Logarithmic lag from a continuum of gate traps

When electrons pass under the transfer gate of a CMOS pixel, traps at the silicon/oxide interface can hold some of them back and release them later. This page derives the mean number released between two times t₁ and t₂. For a uniform trap density and a broad range of lifetimes, the number depends on the two times through ln(t₂/t₁).

Premises and conventions

The depth E of a trap is its energy below the conduction band edge, counted positive. Times run from t = 0, the instant at which the channel under the gate has been emptied of mobile electrons. The window satisfies 0 < t₁ < t₂. Numbers of electrons are positive and are means over many equal pixels. The symbol k is Boltzmann's constant, and ln is the natural logarithm.

P1. The gate covers an interface area A. The traps have a density D_it per energy and area, which is uniform for E_min < E < E_max and zero outside this range.

P2. Each trap holds one electron at t = 0.

P3. A trap empties by thermal emission to the conduction band alone, at the rate

    r(E) = ν exp(−E/kT),    (1)

with a prefactor ν that does not depend on E. The temperature T is constant.

P4. A released electron is removed from the interface at once and is not recaptured. It is counted as lag charge at the moment of its release.

The lifetime of a trap is 1/r(E). The shallowest traps have the highest rate, r_max = r(E_min), and the deepest have the lowest, r_min = r(E_max).

Step 1: one trap

Let p(E,t) be the probability that a trap of depth E is still filled at time t. By P3 and P4 it can only fall, with ∂p/∂t = −r(E) p. By P2, p(E,0) = 1. The solution is

    p(E,t) = exp[−r(E) t].    (2)

Step 2: all traps

By P1, the mean number of electrons still trapped is A D_it ∫ p(E,t) dE, taken from E_min to E_max. The release rate R(t) is minus its time derivative. The energy range is finite and the integrand is smooth, so the derivative may be taken under the integral:

    R(t) = A D_it ∫ r(E) exp[−r(E) t] dE,  from E_min to E_max.    (3)

Step 3: from energy to rate

Equation (1) gives ln r = ln ν − E/kT. Since ν and T are constant, dr/r = −dE/kT, or dE = −kT dr/r. The limit E_min becomes r_max, and E_max becomes r_min. The minus sign is used up by exchanging the limits, and the factor r in (3) cancels the 1/r:

    R(t) = A D_it kT ∫ exp(−r t) dr,  from r_min to r_max,

    R(t) = A D_it kT [exp(−r_min t) − exp(−r_max t)] / t.    (4)

A uniform density in energy has thus become a density proportional to 1/r in rate. Weighting by the rate itself makes the integrand a plain exponential, and its integral supplies the factor 1/t.

Step 4: the number released in the window

The number released from t₁ to t₂ is N = ∫ R(t) dt between these times. In the bracket of (4), write exp(−r_min t) = 1 − [1 − exp(−r_min t)]. The term 1 integrates to ln(t₂/t₁), so

    N = A D_it kT [ln(t₂/t₁) − δ],    (5)

    δ = ∫ [1 − exp(−r_min t)]/t dt + ∫ exp(−r_max t)/t dt,

with both integrals from t₁ to t₂. Equation (5) holds for any finite range of depths. Both integrands are positive, so δ > 0, and the logarithm alone gives an upper bound on N.

Step 5: when the logarithm remains

For x > 0, 1 − exp(−x) < x. The first integrand is therefore smaller than r_min, and the first integral is smaller than r_min (t₂ − t₁).

In the second integral, 1/t ≤ 1/t₁. Replacing 1/t by 1/t₁ and extending the upper limit to infinity can only raise the value, which gives exp(−r_max t₁)/(r_max t₁). Together,

    0 < δ < r_min (t₂ − t₁) + exp(−r_max t₁)/(r_max t₁).    (6)

The right side tends to zero when r_min t₂ → 0 and r_max t₁ → ∞. In terms of lifetimes, the longest must be much longer than t₂ and the shortest much shorter than t₁. This is the precise meaning of lifetimes that span the window broadly. For a fixed ratio t₂/t₁, the result in this limit is

    N = A D_it kT ln(t₂/t₁).    (7)

The same result as a moving front

Equation (2) also shows where in energy the released electrons come from. Put Δ = kT ln(t₂/t₁). From (1), r(E − Δ) = r(E) t₂/t₁, and therefore

    p(E,t₂) = p(E − Δ,t₁).    (8)

The filling profile keeps its shape and moves to greater depth by Δ. At a fixed time it rises from 0 for shallow traps to 1 for deep ones. Its half-filled point follows from r(E) t = ln 2:

    E_half(t) = kT ln(νt/ln 2).    (9)

If the profile is extended formally over all E, the area between its two positions is

    ∫ [p(E,t₁) − p(E − Δ,t₁)] dE = Δ,

because each small shift ds sweeps an area ds times the total rise of the profile, which is 1. Multiplication by A D_it gives (7) again.

Check: the total count

Over all times, the traps must release exactly the electrons they held at the start. To test this, write the bracket in (4) divided by t as ∫ exp(−r t) dr from r_min to r_max, and integrate over t from 0 to infinity. The integrand is positive, so the order of integration may be exchanged. The time integral gives 1/r, and the rate integral then gives

    ln(r_max/r_min) = (E_max − E_min)/kT.

The total is A D_it (E_max − E_min), the number of traps filled at t = 0. The logarithm in (7) therefore causes no divergence: the finite range of depths cuts off the 1/t release at both early and late times.

Consequences

1. Windows with the same ratio t₂/t₁ release the same number of electrons, as long as each meets the conditions of Step 5. Each decade of time contributes A D_it kT ln 10.

2. The prefactor ν is absent from (7). By (9), a change of ν moves the front in energy, but it leaves the distance Δ travelled in the window unchanged.

3. At fixed D_it and a fixed window, N is proportional to T while the conditions of Step 5 hold. Cooling reduces the energy interval that the front crosses.

4. While the conditions of Step 5 hold, a plot of the accumulated released number against ln t has the slope A D_it kT. Dividing this slope by A kT then yields D_it.

Numerical illustration: a cooled pixel over three decades of time

A model pixel is held at 220 K and observed from t₁ = 10⁻⁶ s to t₂ = 10⁻³ s. The following parameters are assumed:

- gate length 500 nm and gate width 1000 nm, with A their product
- trap density D_it = 10¹⁰ cm⁻² eV⁻¹
- emission prefactor ν = 10¹¹ s⁻¹
- trap depths from E_min = 0.1 eV to E_max = 0.5 eV

The thermal energy is kT = 19.0 meV. First, the conditions of Step 5 are checked with (1):

    r_max t₁ = 512
    r_min t₂ = 3.52 × 10⁻⁴

The first product is far above 1 and the second far below 1. With these values, the right side of (6), which bounds δ from above, equals 3.51 × 10⁻⁴ to three figures, to be compared with ln(t₂/t₁) = 6.91. The logarithmic law therefore applies to this model, and (7) gives

    N = A D_it kT ln(t₂/t₁) = 6.55 electrons,

or 2.18 electrons per decade of time.

The front picture gives the same number. By (9), the half-filled point moves from a depth of 0.225 eV at t₁ to 0.356 eV at t₂, and both depths lie inside the assumed range. The distance is Δ = 0.131 eV, and A D_it Δ is again 6.55 electrons. Of the 20 electrons trapped on average at t = 0, the model pixel thus releases 32.7 % within the window.

Over what range of times does the logarithmic law hold for this pixel? The plot shows the mean number released from t = 0 up to time t at 220 K, with the trap parameters fixed at the values above, and a straight line of slope A D_it kT in ln t, drawn through the full count at t₁. The two agree throughout the window and separate only towards the shortest lifetime, 1/r_max = 1.95 × 10⁻⁹ s, and the longest, 1/r_min = 2.84 s, beyond which the full count levels off at the 20 electrons initially trapped.

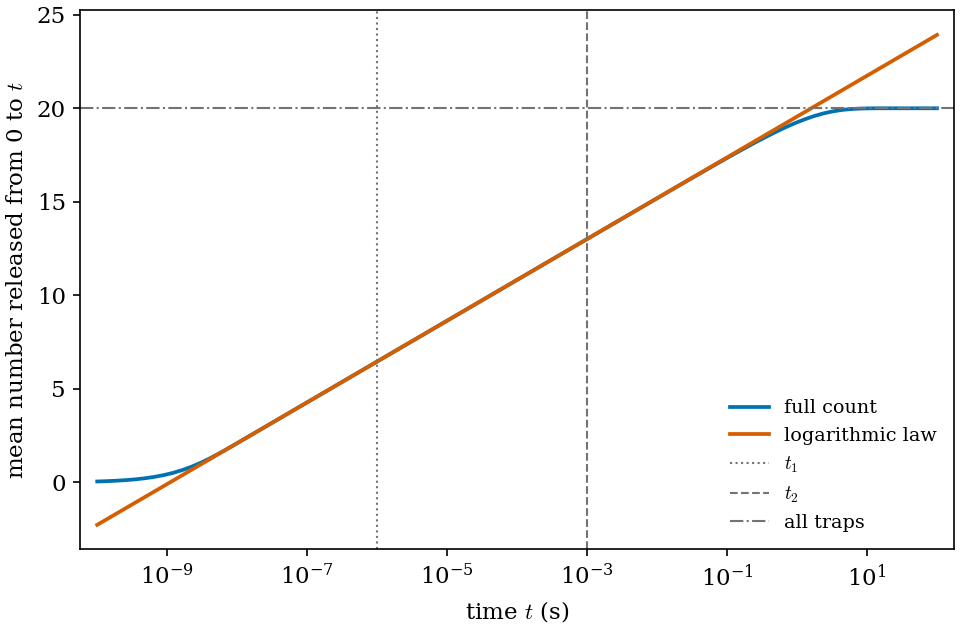

